# Br atoms after the light is cut: quadratic termination in H₂ + Br₂

## The model on the board

**Student:** I have a model mixture of equal parts H₂ and Br₂ at 500 K and 100 kPa (1 bar). Light splits Br₂, the chain makes HBr, and then I cut the light. I want the Br concentration and the extra HBr 0.5 s later.

**Lecturer:** Write the mechanism first, with your counting conventions.

**Student:** Four steps:

1. Br₂ + light → 2 Br, producing $R_i$ Br atoms per volume and time
2. Br + H₂ → HBr + H, coefficient $k_p$
3. H + Br₂ → HBr + Br, coefficient $k_b$
4. 2 Br + M → Br₂ + M, with $k_t[\mathrm{Br}]^2$ recombination events per volume and time

Each recombination removes two atoms, so the loss is $2k_t[\mathrm{Br}]^2$. The third body is any molecule, so $k_t=k_3[\mathrm M]$.

**Lecturer:** And the premises?

**Student:** Uniform light, fixed temperature, fixed [H₂], [Br₂] and [M]. No dark initiation, no wall loss, no reverse reactions of HBr. H atoms are quasi-stationary. The assumed parameters are $k_3=$ 10⁻³² cm$^6$ s$^{-1}$, $k_p=$ 10⁻¹⁸ cm$^3$ s$^{-1}$ and, while the light is on, $R_i=$ 10¹⁵ cm$^{-3}$ s$^{-1}$. All the concentrations and times I get are therefore the model's.

**Lecturer:** Good. What is the balance for Br?

**Student:** From the four steps,

$$\frac{d[\mathrm{Br}]}{dt}=R_i-k_p[\mathrm{H_2}][\mathrm{Br}]+k_b[\mathrm{Br_2}][\mathrm H]-2k_t[\mathrm{Br}]^2 .$$

Quasi-stationary H means $k_b[\mathrm{Br_2}][\mathrm H]=k_p[\mathrm{H_2}][\mathrm{Br}]$. The two middle terms cancel:

$$\frac{d[\mathrm{Br}]}{dt}=R_i-2k_t[\mathrm{Br}]^2 .$$

HBr comes from steps 2 and 3 at equal rates, so $d[\mathrm{HBr}]/dt=2k_p[\mathrm{H_2}][\mathrm{Br}]$.

Setting the Br balance to zero gives the stationary pool, and I define a time from the same quantities:

$$R_s=\sqrt{\frac{R_i}{2k_t}},\qquad \tau=\frac{1}{\sqrt{2k_tR_i}}=\frac{1}{2k_tR_s}.$$

With $[\mathrm M]=p/(k_BT)=$ 1.45 × 10¹⁹ cm$^{-3}$, I get $R_s=$ 5.88 × 10¹³ cm$^{-3}$ and $\tau=$ 58.8 ms.

## Wrong attempt: exponential decay in the dark

**Lecturer:** I am labelling the next part wrong before you write it. Write it anyway, so that we can find the line.

**Student:** Under protest. Let $s$ be the time since the cut, with the pool starting at $R_s$.

**(W1)** In the dark $R_i=0$, so $d[\mathrm{Br}]/ds=-2k_t[\mathrm{Br}]^2$.

**(W2)** Each atom is lost with the rate constant $2k_tR_s=1/\tau$, so $d[\mathrm{Br}]/ds=-[\mathrm{Br}]/\tau$.

**(W3)** Hence $[\mathrm{Br}]=R_s\,e^{-s/\tau}$.

**(W4)** The HBr formed after the cut is $2k_p[\mathrm{H_2}]R_s\tau\,(1-e^{-s/\tau})$.

At $s=$ 0.5 s this gives $[\mathrm{Br}]=$ 1.18 × 10¹⁰ cm$^{-3}$ and 5.00 × 10¹³ cm$^{-3}$ of additional HBr. **Both answers are wrong**, according to you.

## The symptom

**Lecturer:** Check the atom books at 0.5 s. How fast does your exponential say Br atoms are disappearing?

**Student:** $[\mathrm{Br}]/\tau$, which is 2.01 × 10¹¹ cm$^{-3}$ s$^{-1}$.

**Lecturer:** And how fast does recombination remove them at that same concentration?

**Student:** $2k_t[\mathrm{Br}]^2$ is 4.05 × 10⁷ cm$^{-3}$ s$^{-1}$. That is much less.

**Lecturer:** The ratio follows from your own formula:

$$\frac{[\mathrm{Br}]/\tau}{2k_t[\mathrm{Br}]^2}=\frac{R_s}{[\mathrm{Br}]}=e^{s/\tau}.$$

At 0.5 s it equals 4970. Recombination is the one net sink in your balance, so your solution destroys atoms that no step removes.

**Student:** At $s=0$ the ratio is one. My starting slope is correct.

**Lecturer:** It is, and the starting slope therefore cannot reveal the mistake. The later atom balance does.

## The faulty line

**Student:** Then it is W2. I froze one factor of [Br] at its initial value.

**Lecturer:** Yes. The loss constant per atom is $2k_t[\mathrm{Br}]$. It falls as the pool falls, because each atom needs another atom to recombine with. W2 keeps it at $2k_tR_s$.

**Student:** But Br also reacts with H₂, and that is first order in Br. Surely that gives me an exponential?

**Lecturer:** Look at your own cancellation. Step 2 turns Br into H, and step 3 turns H back into Br. With quasi-stationary H the two rates are equal, with or without light. Propagation makes HBr and leaves the pool unchanged.

**Student:** One more objection. With the light on, the pool approaches $R_s$ exponentially. Why should it not leave the same way?

**Lecturer:** Put $[\mathrm{Br}]=R_s+\delta$ into the lit equation. Since $R_i=2k_tR_s^2$,

$$\frac{d\delta}{dt}=-4k_tR_s\,\delta-2k_t\delta^2=-\frac{2\delta}{\tau}-2k_t\delta^2 .$$

For small $\delta$ the linear term leads, and the deviation decays with time constant $\tau/2$. In the dark the stationary value is zero. Replace $R_s$ by zero in that expansion and the linear term vanishes. What remains is quadratic, so there is no exponential approach.

## The mended derivation

**Student:** Then I keep W1 and separate the variables. With $u=[\mathrm{Br}]/R_s$ and $\theta=s/\tau$, W1 becomes

$$\frac{du}{d\theta}=-u^2,\qquad \frac1u-1=\theta .$$

So

$$\boxed{[\mathrm{Br}](s)=\frac{R_s}{1+s/\tau}}$$

**Lecturer:** That assumes the pool was stationary at the cut. Can you justify it?

**Student:** I need the rise from zero. With the same scaled concentration and $\theta=t/\tau$, where $t$ is the time since the light came on, I use $R_s/\tau=R_i$:

$$\frac{du}{d\theta}=1-u^2,\qquad \operatorname{artanh}u=\theta,\qquad [\mathrm{Br}](t)=R_s\tanh\frac t\tau .$$

My light is on for 1 s. At the cut the pool is below $R_s$ by less than one part in a million.

**Lecturer:** Good. For a shorter exposure, start from $R_0=R_s\tanh(t_{\rm on}/\tau)$. The same separation gives $[\mathrm{Br}]=R_0/(1+2k_tR_0s)$.

**Student:** Now the HBr. In the dark,

$$\Delta[\mathrm{HBr}]=2k_p[\mathrm{H_2}]\int_0^s\frac{R_s\,ds'}{1+s'/\tau}=2k_p[\mathrm{H_2}]R_s\tau\,\ln\!\left(1+\frac s\tau\right).$$

That logarithm grows without limit. You have given me infinite HBr from a finite pool!

**Lecturer:** An atom can pass through the propagation cycle many times, so the pool size does not cap the HBr. The supply of H₂ and Br₂ does, and you held both fixed. The formula belongs to times for which that premise holds. Check it for your run.

**Student:** Each HBr takes half an H₂. Over the lit period and the 0.5 s of darkness, the formulas consume a fraction 6.41 × 10⁻⁵ of the H₂. The chain takes the same amount of Br₂, which started at the same concentration.

**Lecturer:** Then fixed reactants are consistent with this run.

## What the lit period says about the tail

**Student:** How did you get the HBr in the lit period?

**Lecturer:** Integrate the rise:

$$[\mathrm{HBr}](t)=2k_p[\mathrm{H_2}]R_s\tau\ln\cosh\frac t\tau
=2k_p[\mathrm{H_2}]R_s\left[t-\tau\ln2+\tau\ln\!\left(1+e^{-2t/\tau}\right)\right].$$

For $t\gg\tau$ the last term vanishes. Product formation then follows the stationary line, delayed by $\tau\ln2$, which is 40.7 ms here.

**Student:** So I lose $\tau\ln2$ worth of stationary production at the start, and I gain $\tau\ln(1+s/\tau)$ worth after the cut.

**Lecturer:** When are you even?

**Student:** When $1+s/\tau=2$, so at $s=\tau$. After a long exposure, the dark tail has repaid the starting lag one $\tau$ after the cut.

**Lecturer:** Your exponential would have missed that. At $s=\tau$ it credits the tail with $\tau(1-e^{-1})=$ 0.632 $\tau$, while the debt is $\tau\ln2=$ 0.693 $\tau$.

## The size of the error

**Student:** Fine, but how bad is it for my mixture?

**Lecturer:** Put the two decay laws side by side.

| Time after cut / s | Correct [Br] / cm$^{-3}$ | Exponential [Br] / cm$^{-3}$ | Correct ÷ exponential |
|---:|---:|---:|---:|
| 0.05 | 3.17 × 10¹³ | 2.51 × 10¹³ | 1.27 |
| 0.1 | 2.17 × 10¹³ | 1.07 × 10¹³ | 2.03 |
| 0.5 | 6.18 × 10¹² | 1.18 × 10¹⁰ | 522 |

**Student:** At 0.5 s my Br concentration is too small by a factor of 522. Is the HBr just as bad?

**Lecturer:** Compute it.

**Student:** The correct amount formed after the cut is 1.13 × 10¹⁴ cm$^{-3}$. I had 5.00 × 10¹³ cm$^{-3}$, so I missed 55.6 % of it. That is a smaller relative error than for Br.

**Lecturer:** The HBr integral includes the early times, when the two curves nearly coincide: both begin as $R_s(1-s/\tau)$. The concentration at the end carries no such memory.

**Student:** Would stronger light rescue my exponential?

**Lecturer:** Use the formulas. The ratio of correct to exponential Br is

$$\frac{e^{s/\tau}}{1+s/\tau}.$$

Its derivative with respect to $\theta=s/\tau$ is $\theta e^\theta/(1+\theta)^2$, which is positive for $\theta>0$. Stronger light shortens $\tau$, so at a fixed dark time it makes the error larger.

**Student:** And if I wait for the pool to fall by a factor $N$?

**Lecturer:** The correct law needs $s=(N-1)\tau$, and the exponential claims $s=\tau\ln N$. Successive halvings show the difference: the correct law takes $\tau$, then $2\tau$, then $4\tau$, while the exponential repeats $\tau\ln2$ each time.

**Student:** So the plot to make is $1/[\mathrm{Br}]$ against dark time.

**Lecturer:** Yes. Inverting the boxed result gives

$$\frac1{[\mathrm{Br}]}=\frac1{R_s}+2k_ts ,$$

a straight line with slope $2k_t$. Your exponential would curve upward on that plot, although it starts with the same value and the same slope.

Inverting the boxed result gives the straight line plotted here against dark time, with your inverted W3 beside it, for 500 K, 100 kPa, $k_3=$ 10⁻³² cm$^6$ s$^{-1}$ and a pool made stationary by $R_i=$ 10¹⁵ cm$^{-3}$ s$^{-1}$ before the cut. The two curves leave the axis together, then the exponential bends upward, and at 0.1 s its $1/[\mathrm{Br}]$ is too large by a factor of 2.03.

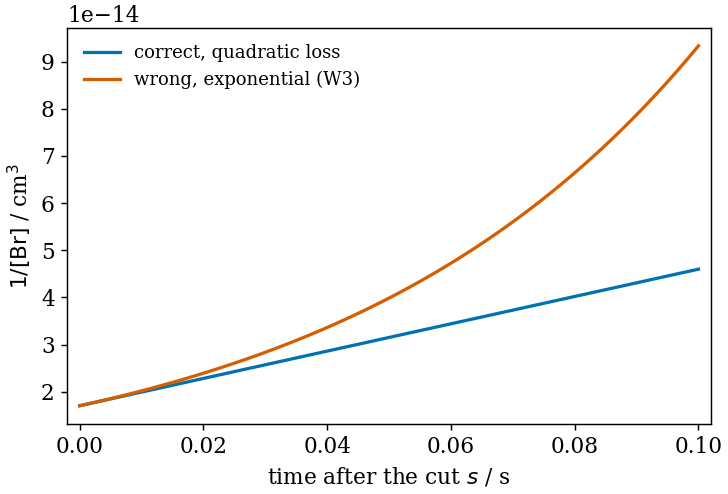

